Dear colleague,

The electron–electron linewidth of a model for your Mo(110) band follows from the second-order self-energy, which I build here in six problems.

I write frequencies as energies and measure orbital energies ξ from the chemical potential μ. With β = 1/(k_B T), the fermionic Matsubara frequencies are ω_n = (2n + 1)π/β and the bosonic ones are ν_l = 2lπ/β. The Fermi and Bose functions are f(z) = 1/(exp(βz) + 1) and b(z) = 1/(exp(βz) − 1), and f_r means f(ξ_r).

The indexes p, q, r, s, t label spin orbitals. The interaction is (1/4) sum_pqrs ⟨pq||rs⟩ c†_p c†_q c_s c_r, with ⟨pq||rs⟩ = ⟨pq|rs⟩ − ⟨pq|sr⟩. The orbitals diagonalise the thermal Hartree–Fock operator of a normal state and have the propagators G_r(iω_n) = 1/(iω_n − ξ_r). The self-energy Σ is defined by Dyson's equation, G_full⁻¹ = G⁻¹ − Σ.

The first-order terms are already contained in ξ. At second order, Wick's theorem then leaves one irreducible antisymmetrised diagram, with lines s and t running forward and line r backward:

Σ_pq(iω_n) = −(1/2) sum_rst ⟨pr||st⟩⟨st||qr⟩ S_rst,   (1)

S_rst = (1/β²) sum_l sum_m G_r(iω_m) G_s(iω_m + iν_l) G_t(iω_n − iν_l).

The minus sign belongs to the closed fermion loop, and the 1/2 to the equivalent pair s, t.

Problem 1. The fermionic sum

Evaluate Π(iν_l) = (1/β) sum_m G_r(iω_m) G_s(iω_m + iν_l) for Δ = ξ_s − ξ_r ≠ 0.

Solution. Let F(z) be a rational function that falls at least as 1/z² and has no pole at the frequencies summed over. The function f has residue −1/β at each iω_m, and b has residue +1/β at each iν_l. The integrals of Ff and Fb over large circles passing between these poles tend to zero, so

(1/β) sum_m F(iω_m) = +sum Res[F f],
(1/β) sum_l F(iν_l) = −sum Res[F b],   (2)

with the residues taken at the poles of F.

Here F(z) = 1/[(z − ξ_r)(z + iν_l − ξ_s)] has poles at ξ_r and ξ_s − iν_l. Since exp(iβν_l) = 1, the Fermi function at the second pole equals f_s. The two residues add to

Π(iν_l) = (f_r − f_s)/(iν_l − Δ).   (3)

Problem 2. The bosonic sum

Complete S_rst and find the self-energy.

Solution. By (3), the remaining sum is f_r − f_s times the bosonic sum of

F(z) = 1/[(z − Δ)(iω_n − z − ξ_t)].

Put E = ξ_s + ξ_t − ξ_r. The pole of F at Δ gives Fb the residue b(Δ)/(iω_n − E). At the other pole, exp(iβω_n) = −1 turns b(iω_n − ξ_t) into −(1 − f_t), and the residue is (1 − f_t)/(iω_n − E). Rule (2) gives

S_rst = −W/(iω_n − E),   W = (f_r − f_s)[b(Δ) + 1 − f_t].   (4)

Inserting the definitions of f and b shows that (f_r − f_s) b(Δ) = f_s(1 − f_r). Hence

W = f_r − f_r f_s − f_r f_t + f_s f_t = f_r(1 − f_s)(1 − f_t) + (1 − f_r) f_s f_t.

This form is regular at Δ = 0 and covers that case by continuity. The minus signs of (1) and (4) cancel:

Σ_pq(iω_n) = (1/2) sum_rst ⟨pr||st⟩⟨st||qr⟩ [f_r(1 − f_s)(1 − f_t) + (1 − f_r) f_s f_t]/(iω_n + ξ_r − ξ_s − ξ_t).   (5)

For distinct r, s and t, the first term in the bracket is the probability that r is filled while s and t are empty, as an added electron needs in order to scatter. The second is then the corresponding probability for an added hole.

Problem 3. A local interaction

Take one orbital per site j, the interaction U sum_j n_j↑ n_j↓, and an unpolarised state with spatial wave functions φ_r(j). Find the on-site self-energy, and check its sign and factor on an isolated site.

Solution. Transform the outer indexes of (5) to the site basis and set p = q = j↑. The element ⟨pr||st⟩ equals U φ_r*(j) φ_s(j) φ_t(j) when the spins of r, s, t are ↓, ↑, ↓. It has the opposite sign for ↓, ↓, ↑ and vanishes otherwise. The two arrangements contribute equally and cancel the 1/2.

Define the local density of states per spin, N(ξ) = sum_r |φ_r(j)|² δ(ξ − ξ_r), with r running over one spin direction. With z in place of iω_n,

Σ(z) = U² ∫∫∫ dξ_r dξ_s dξ_t N(ξ_r) N(ξ_s) N(ξ_t) W/(z − E).   (6)

For an isolated site with its bare level at zero and μ = U/2, the Hartree–Fock level lies at ξ = 0. Every f is 1/2, so W = 1/4 and (6) gives Σ = U²/(4z).

Now solve that site directly. Adding an ↑ electron costs +U/2 if a ↓ electron is present and −U/2 if it is absent, and each case has probability 1/2. Thus

G_full = (1/2)[1/(z − U/2) + 1/(z + U/2)] = 1/[z − U²/(4z)],

which confirms both sign and factor.

Problem 4. A flat density of states

Let N(ξ) = N₀ for |ξ| < D and zero outside, so that N₀ = 1/(2D). Find the imaginary part of the retarded self-energy Σ_R(ω) = Σ(ω + i0) for |ω| ≪ D and k_B T ≪ D.

Solution. Expression (6) is analytic off the real axis and decays at infinity, so we may set z = ω + i0. The imaginary part of 1/(ω + i0 − E) is −πδ(ω − E). The two terms of W are proportional to exp(βE/2) and exp(−βE/2), and together they give

W = cosh(βE/2)/[4 cosh(βξ_r/2) cosh(βξ_s/2) cosh(βξ_t/2)].

At E = ω this falls exponentially once any of the three energies is large compared with both |ω| and k_B T. Under our premises we therefore extend the integrals to infinity and write Im Σ_R = −πU²N₀³ J(ω), where J is the integral of W δ(ω − E).

Use the form (4) of W, with ξ_r, Δ and ξ_t as variables. The delta function sets ξ_t = ω − Δ, so 1 − f_t = f(Δ − ω). The integral of f(ξ_r) − f(ξ_r + Δ) over ξ_r vanishes at Δ = 0 and has derivative 1 with respect to Δ, so it equals Δ. This leaves

J(ω) = ∫ Δ [b(Δ) + f(Δ − ω)] dΔ, over the whole real axis.

Fold the negative half onto the positive one with b(−x) = −1 − b(x) and f(−x) = 1 − f(x):

J(ω) = ∫₀^∞ Δ [2b(Δ) + f(Δ − ω) + f(Δ + ω)] dΔ.

On this half axis the integrals of Δb(Δ) and Δf(Δ) are (πk_B T)²/6 and (πk_B T)²/12, so J(0) = (πk_B T)²/2. Differentiating twice in ω and integrating by parts gives J″(ω) = f(−ω) + f(ω) = 1. Since J is even, J(ω) = J(0) + ω²/2, and

Im Σ_R(ω) = −(π/2) U² N₀³ [ω² + (πk_B T)²].   (7)

At ω = 0 the two terms of W are equal, so the electron and hole processes each supply half of the thermal damping.

Problem 5. From self-energy to linewidth

Take a lattice of equivalent sites and, as a further premise, drop the elements of Σ between different sites. Let the Hartree–Fock band be ξ = ħvκ along your cut, where κ is the wave number measured from the Fermi crossing and v > 0. Find the full widths at half maximum in momentum and in energy.

Solution. All Bloch states now share the self-energy (6). With γ = −Im Σ_R, Dyson's equation gives the spectral function

A(κ, ω) = (γ/π)/[(ω − ħvκ − Re Σ_R)² + γ²].

At fixed ω this is a Lorentzian in κ of full width

Δκ = 2γ/(ħv).   (8)

The width in energy requires the slope of Re Σ_R, which I evaluate at T = 0. There W is 1 when r is filled and s, t are empty, or the reverse, and is 0 otherwise. Write the magnitudes of the three energies as Dx, Dy and Du, so that E = ±D(x + y + u). The two signs cancel in Σ_R(0) and add in its derivative:

λ = −d(Re Σ_R)/dω at ω = 0
= 2U²N₀³D ∫∫∫ dx dy du/(x + y + u)², over the unit cube.

Integration over u and y leaves 2 ln(1 + x) − ln x − ln(2 + x), whose integral from 0 to 1 is 3 ln(4/3). With 2N₀D = 1,

λ = 3 ln(4/3) (UN₀)².   (9)

For |ω| ≪ D and k_B T ≪ D, I take Re Σ_R = −λω with this zero-temperature slope and define Z = 1/(1 + λ). The peak then lies at ω* = Zħvκ. Provided its width is small compared with Ω = √[ω*² + (πk_B T)²], we may evaluate γ at ω*. The line is then a Lorentzian in ω of full width

Γ = 2Zγ(ω*) = C [ω*² + (πk_B T)²],   C = πZU²N₀³.   (10)

Equations (8) and (10) give Γ = Zħv Δκ. To convert a momentum width into an energy width, you therefore multiply by the slope Zħv of the peak's dispersion.

Problem 6. The thermal linewidth for Mo(110)

Represent a band crossing the Fermi level of your surface by the model of Problem 5, without phonons or defects. Take the assumed parameters U = 2 eV, N₀ = 0.2 states per eV per site and spin, and ħv = 3 eV Å. The results belong to this model and are not material values of molybdenum.

Find the widths at the Fermi level and at ω* = −50 meV for 100, 300 and 600 K. Supposing that you can resolve a change in width of δΓ = 1 meV, how far must you heat from T₁ = 100 K to detect the thermal broadening?

Solution. The parameters give D = 2.50 eV and UN₀ = 0.400. Equation (9) yields λ = 0.138, so Z = 0.879 and C = 0.0883 eV⁻¹. Equations (7), (8) and (10) then give:

T (K) | πk_B T (meV) | Γ at Fermi level (meV) | Γ at −50 meV (meV) | Δκ at Fermi level (Å⁻¹)
100 | 27.1 | 0.0647 | 0.286 | 2.46 × 10⁻⁵
300 | 81.2 | 0.583 | 0.803 | 2.21 × 10⁻⁴
600 | 162 | 2.33 | 2.55 | 8.84 × 10⁻⁴

For the broadest line, Ω/D = 0.068 and Γ/Ω = 0.015. Both ratios are below one tenth, in keeping with the premises of low energy and a narrow line.

At fixed ω*, heating from T₁ to T adds the width C(πk_B)²(T² − T₁²), with C(πk_B)² = 6.47 × 10⁻⁶ meV/K². Going to 300 K adds 0.518 meV, which is below your threshold, while going to 600 K adds 2.27 meV, which is above it. The threshold is reached at

T = √[T₁² + δΓ/(Cπ²k_B²)] = 406 K.

Finally, plot the model's widths Γ once against T² at fixed ω* and once against ω*² at fixed T. By (10) the slopes are C(πk_B)² and C, and a constant added to all widths changes neither. The square root of their ratio is πk_B = 0.271 meV/K, independent of U, N₀ and v.

Equation (10) makes the width linear in T² at fixed ω*, as plotted here at the Fermi level and at ω* = −50 meV for the assumed U, N₀ and ħv. The two lines share the slope C(πk_B)² and are separated by Cω*² = 0.221 meV. The horizontal mark lies δΓ = 1 meV above the Fermi-level width at T₁ = 100 K, and the vertical mark shows where that width reaches it, at T = 406 K.

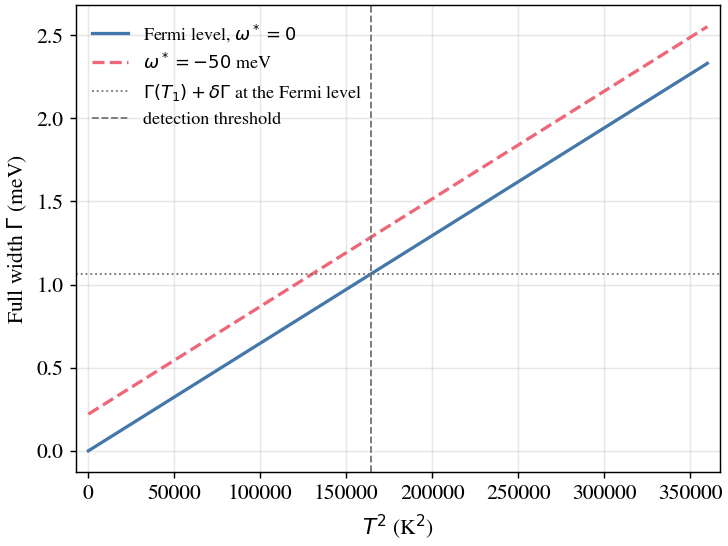

